SILICON AFM TIP NEAR A FLAT SURFACE: FORCE FROM THE DERJAGUIN APPROXIMATION

Problem

A silicon AFM tip ends in a sphere of radius R = 20 nm. Its lowest point is d = 5 nm above a flat, thick silicon substrate, with vacuum between them. The model counts the dispersion force alone, without retardation, and replaces the tip by a full sphere. Tip and substrate have an assumed Hamaker constant A = 2 × 10⁻¹⁹ J, so the forces below are results of this model.

(a) Derive the force between gently curved bodies from the energy of parallel plates.
(b) Calculate the force on the tip.
(c) Sum the attraction over the whole sphere and find the error of (b).
(d) Find the gap at which this error is 5 %.

Conventions: E_pp(h) is the interaction energy per area of two parallel plates at gap h, with zero energy at infinite gap. The force is F = −dU/dd, so a negative F is attractive.

Solution

(a) From plates to curved bodies

Let d be much smaller than the radii of curvature. Near the point of closest approach, each surface is then replaced by a parabola. At lateral distance ρ from the axis of two spheres, the gap is

h = d + ρ²/(2R₁) + ρ²/(2R₂) = d + ρ²/(2R_eff), with R_eff = R₁R₂/(R₁ + R₂).

The area with a gap below h is S = πρ² = 2πR_eff (h − d).

For two cylinders crossed at right angles,

h = d + x²/(2R₁) + y²/(2R₂).

The area with a gap below h is now an ellipse with semi-axes √(2R₁(h − d)) and √(2R₂(h − d)). Hence S = 2π√(R₁R₂) (h − d), which has the same form with R_eff = √(R₁R₂).

In both cases dS = 2πR_eff dh. The approximation gives each area element the plate energy at its local gap and extends the integral to infinity:

U(d) = 2πR_eff ∫ E_pp(h) dh, from h = d to ∞.

Differentiating with respect to the lower limit gives

F(d) = −dU/dd = 2πR_eff E_pp(d).

For a sphere facing a plate, R₂ → ∞ and R_eff = R. Two plate laws then give:

• Non-retarded attraction: E_pp = −A/(12πd²), so F = −AR/(6d²).
• Perfect mirrors in vacuum at zero temperature: E_pp = −π²ħc/(720 d³), so F = −π³ħcR/(360 d³).

The tip model uses the first law.

(b) Force on the tip

The plate energy at the given gap is

E_pp = −(2 × 10⁻¹⁹ J)/(12π × (5 nm)²) = −2.12 × 10⁻⁴ J/m².

The force is

F = 2πRE_pp = 2π × (20 nm) × (−2.12 × 10⁻⁴ J/m²) = −26.7 pN.

The tip is attracted to the substrate. The ratio d/R is 0.250, so the condition d ≪ R needs a check.

(c) Sum over the whole sphere

Assume that the attraction is a sum of pair energies −C/r⁶, with n atoms per volume in both bodies. Integrating over the substrate gives the energy per volume of tip material at height z:

w(z) = −πn²C/(6z³) = −A/(6πz³), with A = π²n²C.

Integrating w from z = d to ∞ returns E_pp = −A/(12πd²). The whole-sphere sum therefore shares the plate law used in (b), and the comparison tests the geometry.

A slice of the sphere at height s above its lowest point has area πs(2R − s) and lies at z = d + s. Since dw/dz = A/(2πz⁴), the force is

F_sum = −(A/2) ∫ s(2R − s)/(d + s)⁴ ds, from s = 0 to 2R.

Set L = 2R and t = s/(d + s). The integral becomes

(1/d²) ∫ t[L − (L + d)t] dt, from t = 0 to L/(L + d),

which equals L³/[6d²(L + d)²]. Therefore

F_sum = −2AR³/[3d²(d + 2R)²] = −21.1 pN.

Dividing the two results removes A:

F/F_sum = (1 + d/(2R))² = 1 + d/R + d²/(4R²).

With d/(2R) = (5 nm)/(2 × 20 nm) = 0.125, the ratio is 1.27. The Derjaguin formula overestimates the magnitude of the model force by 26.6 %.

(d) Gap for the chosen error

Let ε be the allowed fractional overestimate. Setting (1 + d/(2R))² = 1 + ε gives

d = 2R[√(1 + ε) − 1].

For ε = 5 %,

d = 2 × (20 nm) × [√(1.05) − 1] = 0.988 nm.

This is smaller than the given gap of 5 nm.

The overestimate grows steadily with the gap, crossing the allowed 5 % well before the given gap, where it reaches 26.6 %. The curve shows F/F_sum − 1 as a function of d, with the tip radius held at R = 20 nm.

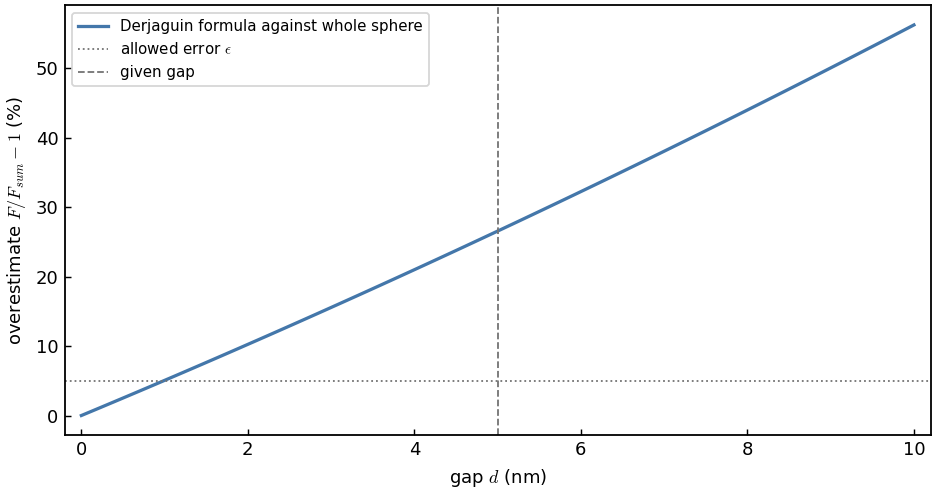

Answer

The Derjaguin force is −26.7 pN, and the whole-sphere sum is −21.1 pN. Within the pairwise model, the correction factor for this tip is 1/(1 + d/(2R))² = 0.790.